**Student:** Every piece of a straight Shockley partial feels the same force. Why should its speed depend on its length?

**Lecturer:** Because a longer line offers more places to nucleate kinks. Take an initially kink-free segment of length $l$ with periodic ends. Kink pairs nucleate at random at rate $J$ per length. The two pointlike kinks drift apart, each at constant speed $v_k$ without diffusing, and advance the line by one row spacing $h$ as they pass. Opposite kinks annihilate on meeting. With $N$ pairs sweeping area at rate $2Nhv_k$, the mean speed is

$$v=\frac{2hv_k\langle N\rangle}{l}.$$

The smallest model has two states, $N=0$ and $N=1$: forbid nucleation while a pair exists. The segment waits $1/(Jl)$ on average, and the kinks then meet after $l/(2v_k)$. One row per cycle gives

$$v_{\rm two}=\frac{h}{1/(Jl)+l/(2v_k)}=\frac{hJl}{1+x^2},\qquad x=\frac{l}{l_c},\quad l_c=\sqrt{\frac{2v_k}{J}}.$$

Thus $x^2$ is the ratio of sweeping time to waiting time.

**Student:** But that peaks at $x=1$ and then falls to zero. A long partial would stop!

**Lecturer:** The ban causes the fall. Lift it, and try a stationary probability density $P_N$ for the kink positions that depends on $N$ alone. Drift leaves such a density unchanged. Newborn kinks separate at relative speed $2v_k$, so matching their outflow to nucleation requires

$$2v_kP_{N+1}=JP_N.$$

**Student:** Kinks are born together. How can you ignore their correlations?

**Lecturer:** Check the remaining balance. A configuration is lost through nucleation at rate $JlP_N$. It is gained at rate $2v_klP_{N+1}$ when an additional pair annihilates anywhere along the segment. The same condition makes these cancel, so the trial density is stationary, with $P_N=P_0/l_c^{2N}$.

Integrating over the positions of $N$ identical kinks of each sign multiplies this by $l^{2N}/(N!)^2$. The normalised probability of $N$ pairs and its mean are

$$p_N=\frac{x^{2N}}{(N!)^2\,I_0(2x)},\qquad \langle N\rangle=x\,\frac{I_1(2x)}{I_0(2x)},$$

where $I_0$ and $I_1$ are modified Bessel functions. Therefore

$$v=v_\infty\frac{I_1(2x)}{I_0(2x)},\qquad v_\infty=h\sqrt{2Jv_k}=hJl_c.$$

Keeping $N\le1$ and renormalising returns $v_{\rm two}$.

**Student:** I still don't see the short and long laws.

**Lecturer:** Expand the ratio:

$$v\simeq hJl\left(1-\frac{x^2}{2}\right)\quad(x\ll1),\qquad v\simeq h\sqrt{2Jv_k}\left(1-\frac{1}{4x}\right)\quad(x\gg1).$$

The leading terms cross at $l=l_c$. Compare the general balance for an infinite line with uncorrelated kinks of density $n$ per sign: $J=2v_kn^2$. It gives $n=1/l_c$ and $v=2hnv_k=v_\infty$. The crossover length is the mean spacing of like kinks on that line.

The two leading terms that cross at $l_c$ frame the full result, as you can see by plotting $v/v_\infty$ against $x=l/l_c$ on logarithmic axes, where the curves are the same for any $h$, $J$ and $v_k$. The speed follows $hJl$ for short segments, bends over near $x=1$ and approaches $v_\infty$ from below. The two-state speed agrees with it for $x\ll1$, but the ban on further pairs makes it peak at $v_\infty/2$ and then fall as $1/x$.

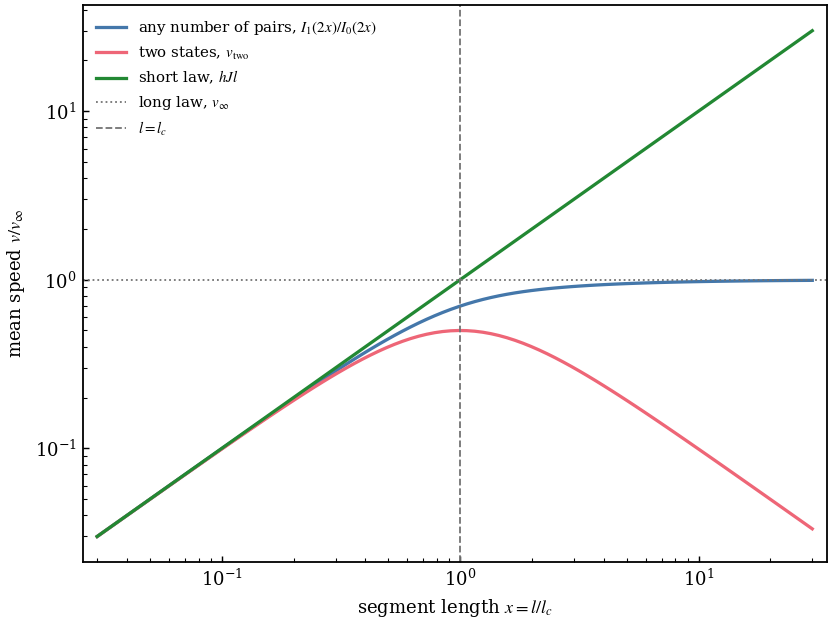

**Student:** And in numbers?

**Lecturer:** Model a silicon-core partial in ultraviolet-lit 6H-SiC, with the light acting through $J$ and $v_k$. Assume $h$ = 0.27 nm, $J$ = 2 nm⁻¹ s⁻¹ and $v_k$ = 0.1 cm/s. This model has $l_c$ = 1000 nm and $v_\infty$ = 540 nm/s.

| $l$ (nm) | $hJl$ (nm/s) | $v_{\rm two}$ (nm/s) | $v$ (nm/s) |
|---|---|---|---|
| 100 | 54.0 | 53.5 | 53.7 |
| 1000 | 540 | 270 | 377 |
| 10000 | 5400 | 53.5 | 526 |

At the crossover, $v/v_\infty$ = 0.698.

**Student:** Then a long partial's speed can't separate $J$ from $v_k$.

**Lecturer:** It fixes their product. With $h$ known, a short segment gives $J=v/(hl)$, and then $v_k=v_\infty^2/(2h^2J)$.